Student: The subband correction takes its energy level from a well with an infinitely high wall, and then lets the electron tunnel through that same wall. What happens to the tunnelling exponent if the wall has one finite height in both steps?

Lecturer: Fix the model first. Silicon fills z > 0, with z normal to a (100) surface, and the oxide fills z < 0. The oxide field has magnitude F and draws electrons to the interface. With no charge sheet in the interface, the field on the silicon side is rF, where r = ε_ox/ε_s is the ratio of the dielectric constants. We take that field as uniform across the accumulation well.

Measure energy from the silicon conduction-band edge at the interface, and let q be the elementary charge and φ the band offset, an energy. Without image force, the potential energy is qrFz in the silicon and φ + qFz in the oxide. The bands are parabolic, with the heavy normal mass m_z in the silicon and the mass m_ox in the oxide. The electrons occupy the lowest level, and we take their tunnelling to depend on the energy E of the normal motion alone. The oxide is thicker than φ/(qF), so the barrier is triangular.

At depth s in the oxide the decay constant is √(2m_ox(φ − E − qFs))/ħ. Twice its integral from the interface to the turning point is the WKB exponent,

S(E) = (B/F)(1 − E/φ)^(3/2), with B = 4κφ/(3q) and κ = √(2m_ox φ)/ħ. (1)

The current density J is proportional to exp(−S). To first order in E/φ, a level at E therefore adds to ln J the amount

3BE/(2φF) = 2κE/(qF). (2)

Student: So far the wall has height φ. Where does it become infinite?

Lecturer: In finding E. The solution that decays into the silicon is the Airy function ψ ∝ Ai(z/ℓ − E/w), with

ℓ = (ħ²/(2m_z qrF))^(1/3) and w = qrFℓ.

The infinite wall is the condition ψ(0) = 0. The first zero of Ai lies at −a, with a = 2.338, so the ground level is

E₀ = aw = a(q²r²F²ħ²/(2m_z))^(1/3). (3)

Putting this into (2) gives the subband term

Δ₁ = 3BE₀/(2φF), (4)

which varies as F^(−1/3) because E₀ varies as F^(2/3).

Student: But a wave that vanishes at the interface carries no current through it. What replaces ψ(0) = 0?

Lecturer: Our premise for the interface is that ψ and ψ′/m are continuous, m being the local mass; this conserves the probability current. For E ≪ φ and B/F ≫ 1, the wave just inside the oxide is ψ(0)exp(κz), with slope κψ(0). On the silicon side, then,

ψ(0) = λψ′(0+), with λ = m_ox/(m_z κ). (5)

With x = E/w and η = λ/ℓ, this reads Ai(−x) = ηAi′(−x). Put x = a − t. The Airy equation Ai″(y) = yAi(y) makes the second derivative vanish at the zero, so

Ai(−a + t)/Ai′(−a + t) = t + O(t³).

Hence t = η + O(η³). Since wη = qrFλ, the level to first order in η is

E = E₀ − qrFλ. (6)

This is the level for an infinite wall moved back to z = −λ, where the continued potential qrFz is lower by qrFλ.

Student: That shift is linear in F, so at low field it dies away faster than E₀ does. Why should it matter?

Lecturer: Because (2) divides by F. The shift adds to ln J

Δ₂ = −(2κ/(qF)) × qrFλ = −2r m_ox/m_z. (7)

The field has cancelled. The level is lower, the barrier above it is higher, and the current is multiplied by the constant factor exp(Δ₂). On a plot of ln(J/F²) against 1/F, this term moves the curve down and leaves its slope unchanged.

Student: The barrier height has cancelled too. If I send φ to infinity the wall really is infinite, and yet your correction stays. Isn't that a contradiction?

Lecturer: Follow the two factors separately. The level shift is proportional to λ and vanishes as φ^(−1/2). The sensitivity of the exponent to the level, 2κ/(qF), grows as φ^(1/2). Their product is fixed. So the infinite wall gives the correct limit for the energy and still misses a constant in the exponent.

Student: You also cut off the expansion of (1) after the linear term. How do you know that Δ₂ comes before what you dropped there?

Lecturer: Count powers of F. The quadratic term of (1) adds to ln J

Δ₃ = −(3/8)(B/F)(E₀/φ)², (8)

which varies as F^(1/3). In Δ₂, the decay constant at energy E would replace κ in both the sensitivity 2κ/(qF) and the length λ, so it cancels as κ does. Leaving out the cubic term in t costs a relative error in Δ₂ of order η², which varies as F^(2/3). Leaving out the tilt of the barrier in (5) costs one of order F/B. As F → 0, therefore,

−S = −B/F + 3BE₀/(2φF) − 2r m_ox/m_z + O(F^(1/3)). (9)

The powers run −1, −1/3, 0, 1/3, and the finite wall supplies the term directly after the subband term.

Student: A constant in the exponent is a factor in front of it. Couldn't the change in the wave function put a factor there that cancels yours?

Lecturer: Calculate that factor. For E ≪ φ, a WKB wave of amplitude ψ(0) at the interface carries the flux (ħκ/m_ox)ψ(0)²exp(−S) beyond the turning point. With ψ normalised in the well, this is the escape rate Γ, and J = qNΓ for N electrons per unit area in the level. The integral of Ai² from −x to infinity is Ai′(−x)² + xAi(−x)², so normalisation gives ψ′(0+)² = 1/ℓ³ up to a relative correction of order η². With (5),

Γ = (ħκ/m_ox)(λ²/ℓ³)exp(−S(E)) = (2qrFλ/ħ)exp(−S(E)). (10)

The relative corrections to this prefactor are of order η², E₀/φ and F/B, and each vanishes as F → 0. None can cancel a constant. In that limit, using E₀ for E in (10) overestimates the rate by the factor exp(−Δ₂).

Student: Then how large is it for silicon under SiO₂?

Lecturer: Take the compiled value ε_s = 11.7 (Ioffe Institute). The rest are assumed parameters, so the results are the model's: ε_ox = 3.9, φ = 3.1 eV, m_z = 0.9 mₑ and m_ox = 0.5 mₑ, with mₑ the free-electron mass. They give r = 0.333, B = 26.4 V/nm and λ = 0.0871 nm.

At F = 0.9 V/nm we have ℓ = 0.521 nm and E₀ = 365 meV. The expansion parameters are η = 0.167, E₀/φ = 0.118 and F/B = 0.0341. The finite wall lowers the level by 26.1 meV. The subband term is Δ₁ = 5.18, and the correction is Δ₂ = −0.370, which takes back 7.2 % of it. The current is multiplied by 0.69: the enhancement exp(Δ₁) = 177 becomes exp(Δ₁ + Δ₂) = 122.

Student: Your ordering was for F → 0, and η is not tiny here. Does (7) survive if you don't expand?

Lecturer: Solve the matching numerically. The outgoing wave in the tilted oxide barrier is Bi(u) + iAi(u), where Bi is the second Airy function and

u = (φ − E + qFz)/(q²F²ħ²/(2m_ox))^(1/3).

At the interface its Ai part is smaller than its Bi part by a factor of order exp(−S), so we keep Bi. Match ψ and ψ′/m to the silicon solution and find the root E. The unexpanded counterpart of Δ₂ is then S(E₀) − S(E), with S from (1).

F (V/nm) | E₀ (meV) | Δ₁ | Δ₃ | Δ₂ | S(E₀) − S(E)
0.6 | 279 | 5.93 | −0.133 | −0.370 | −0.367
0.9 | 365 | 5.18 | −0.152 | −0.370 | −0.366
1.2 | 442 | 4.70 | −0.168 | −0.370 | −0.366

At these three fields the numerical value differs from −2r m_ox/m_z by at most 1.2 %. At each of them the finite-wall term is larger in magnitude than the quadratic term Δ₃ and less than a tenth of the subband term Δ₁.

The finite-wall term runs level between the other two, while the subband term rises as F^(−1/3) and the quadratic term dies away as F^(1/3) towards low field. The plot shows their magnitudes against F on logarithmic axes, for φ = 3.1 eV, r = 0.333, m_z = 0.9 mₑ and m_ox = 0.5 mₑ. The points come from the numerical matching at the three tabulated fields and at 0.1 V/nm, and they lie close to the constant 2r m_ox/m_z = 0.370.

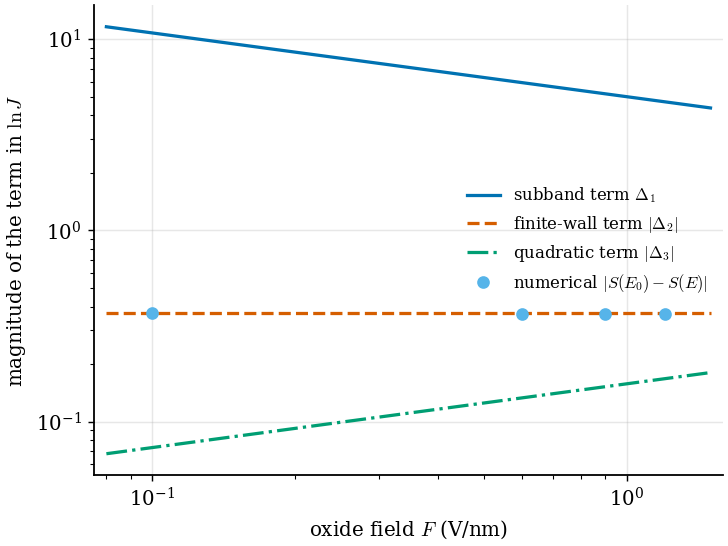

